## Band-tail traps and the threshold of an Al₂O₃/GaN fin

**Model.** An undoped GaN fin has Al₂O₃ and a gate on its sidewalls. The interface states are acceptor-like: neutral when empty, charged $-q$ when filled. Their density per area and energy is an exponential tail below the conduction-band edge $E_c$,

$$D_{it}(E)=D_0\,e^{-(E_c-E)/E_0},\qquad kT<E_0 .$$

The states are in equilibrium with the Fermi level $E_F$, and their occupation is the Fermi function without a degeneracy factor. Mobile charge is left out of the electrostatics and there is no other charge, so the bands are flat across the fin. The electron density $n$ is then uniform and, for a nondegenerate fin,

$$E_c-E_F=kT\,L,\qquad L=\ln\frac{N_c}{n},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

The threshold $V_T$ is the gate voltage at a fixed small current. Carrier velocity at this current is taken as independent of temperature, so the criterion fixes $n$.

**Filled density.** Let $a=kT/E_0$ and $x=(E-E_F)/kT$. With the tail extended to all energies,

$$n_t=D_0\,kT\,e^{-(E_c-E_F)/E_0}\int_{-\infty}^{\infty}\frac{e^{ax}}{1+e^{x}}\,dx
=D_0\,\frac{\pi kT}{\sin(\pi a)}\,e^{-aL}.$$

The integral converges for $0<a<1$. Since $e^{-aL}=(n/N_c)^a$, at fixed temperature $n_t\propto n^{kT/E_0}$.

**Threshold.** The gate charge balances the trap charge, so the oxide drops $qn_t/C_{ox}$, where $C_{ox}$ is the capacitance per sidewall area. With gate work function $\Phi_m$ and electron affinity $\chi$, both energies independent of temperature,

$$V_T=\frac{\Phi_m-\chi}{q}-\frac{kT}{q}L+\frac{q n_t}{C_{ox}} .$$

The first two terms are the ideal threshold; the last is the trap shift. At fixed $n$, $N_c\propto T^{3/2}$ gives

$$\frac{dV_T}{dT}=-\frac{k}{q}\left(L+\tfrac32\right)+\frac{q n_t}{C_{ox}T}\,B,\qquad
B=1-\pi a\cot(\pi a)-a\left(L+\tfrac32\right).$$

Traps make the threshold fall faster with temperature when $B<0$.

### Question

The reference fin is at 300 K. Its assumed parameters are $D_0$ = 2 × 10¹³ eV⁻¹ cm⁻², $E_0$ = 0.1 eV, $m^*$ = 0.2 electron masses, $n$ = 10¹⁵ cm⁻³, and an oxide of thickness 15 nm and relative permittivity 9. How does $V_T$ respond to each of these changes, made one at a time?

1. The temperature rises to 400 K.
2. The current criterion is raised so that $n$ is ten times larger.
3. The oxide thickness is doubled.
4. The tail energy $E_0$ falls to an assumed 0.07 eV, with $D_0$ kept.

### Prediction by reasoning

1. **Down.** At fixed $n$, heating increases $E_c-E_F$, which lowers the ideal threshold and empties the tail. Thermal smearing acts the other way, through the term $1-\pi a\cot(\pi a)$. For small $a$ this term is $\pi^2a^2/3$, second order in $a$, whereas the emptying term is first order. Emptying therefore wins for small $a$ at fixed $L>0$.
2. **Up.** The Fermi level must rise by $kT\ln 10$. The ideal part rises by this energy divided by $q$, and $n_t$ grows by $10^{a}$, which is less than tenfold.
3. **Up.** The Fermi level at threshold is unchanged, and so is $n_t$. Halving $C_{ox}$ doubles the trap shift.
4. **Down.** A smaller $E_0$ lowers the state density at every energy below $E_c$, while the occupation stays the same. The ideal part does not change.

### Calculation

The reference state has $a$ = 0.259, $E_c-E_F$ = 0.199 eV and $n_t$ = 3.04 × 10¹¹ cm⁻². The trap shift is 91.8 mV. The changes follow by evaluating the formulas before and after:

| Change | New $n_t$ (cm⁻²) | Ideal part (mV) | Trap part (mV) | $\Delta V_T$ (mV) |
|---|---:|---:|---:|---:|
| Temperature to 400 K | 1.48 × 10¹¹ | −81.4 | −47.2 | −129 |
| Tenfold $n$ | 5.52 × 10¹¹ | 59.5 | 74.7 | 134 |
| Double oxide thickness | 3.04 × 10¹¹ | 0 | 91.8 | 91.8 |
| $E_0$ to 0.07 eV | 1.03 × 10¹¹ | 0 | −60.9 | −60.9 |

All four signs agree with the reasoning. For the tenfold $n$, the trapped density grows by a factor of 1.81.

At 300 K, $B$ = −2.15. The ideal slope is −0.794 mV/K and the traps add −0.659 mV/K, giving −1.45 mV/K in total. Doubling the oxide thickness doubles the trap contribution to this slope and leaves the ideal one unchanged.

**Check of the energy limits.** The tail can instead be confined to the gap of GaN, 3.44 eV at 300 K (compiled value, Wing 2021), with this gap used at both temperatures. Numerical integration between the band edges then reproduces every $n_t$ in the table to within one percent.

**Condition on the sign.** The inequality $kT<E_0$ secures the integral but not the sign of $B$: as $a\to1$ at fixed $L$, $-\pi a\cot(\pi a)$ grows without bound and $B$ becomes positive. In the model fin $B$ is negative at both 300 K and 400 K.

The sign change of $B$ as $a\to1$ is shown by plotting its smearing and emptying terms and their sum against $a$, with $L$ fixed at its reference value of 7.72. Emptying dominates at small $a$ and at the reference fin, but the smearing term rises steeply and makes $B$ positive above $a$ = 0.88.

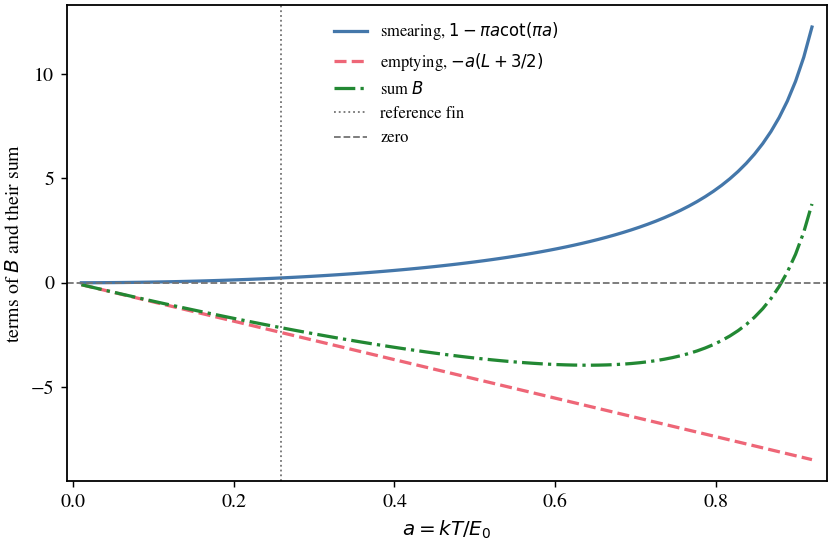

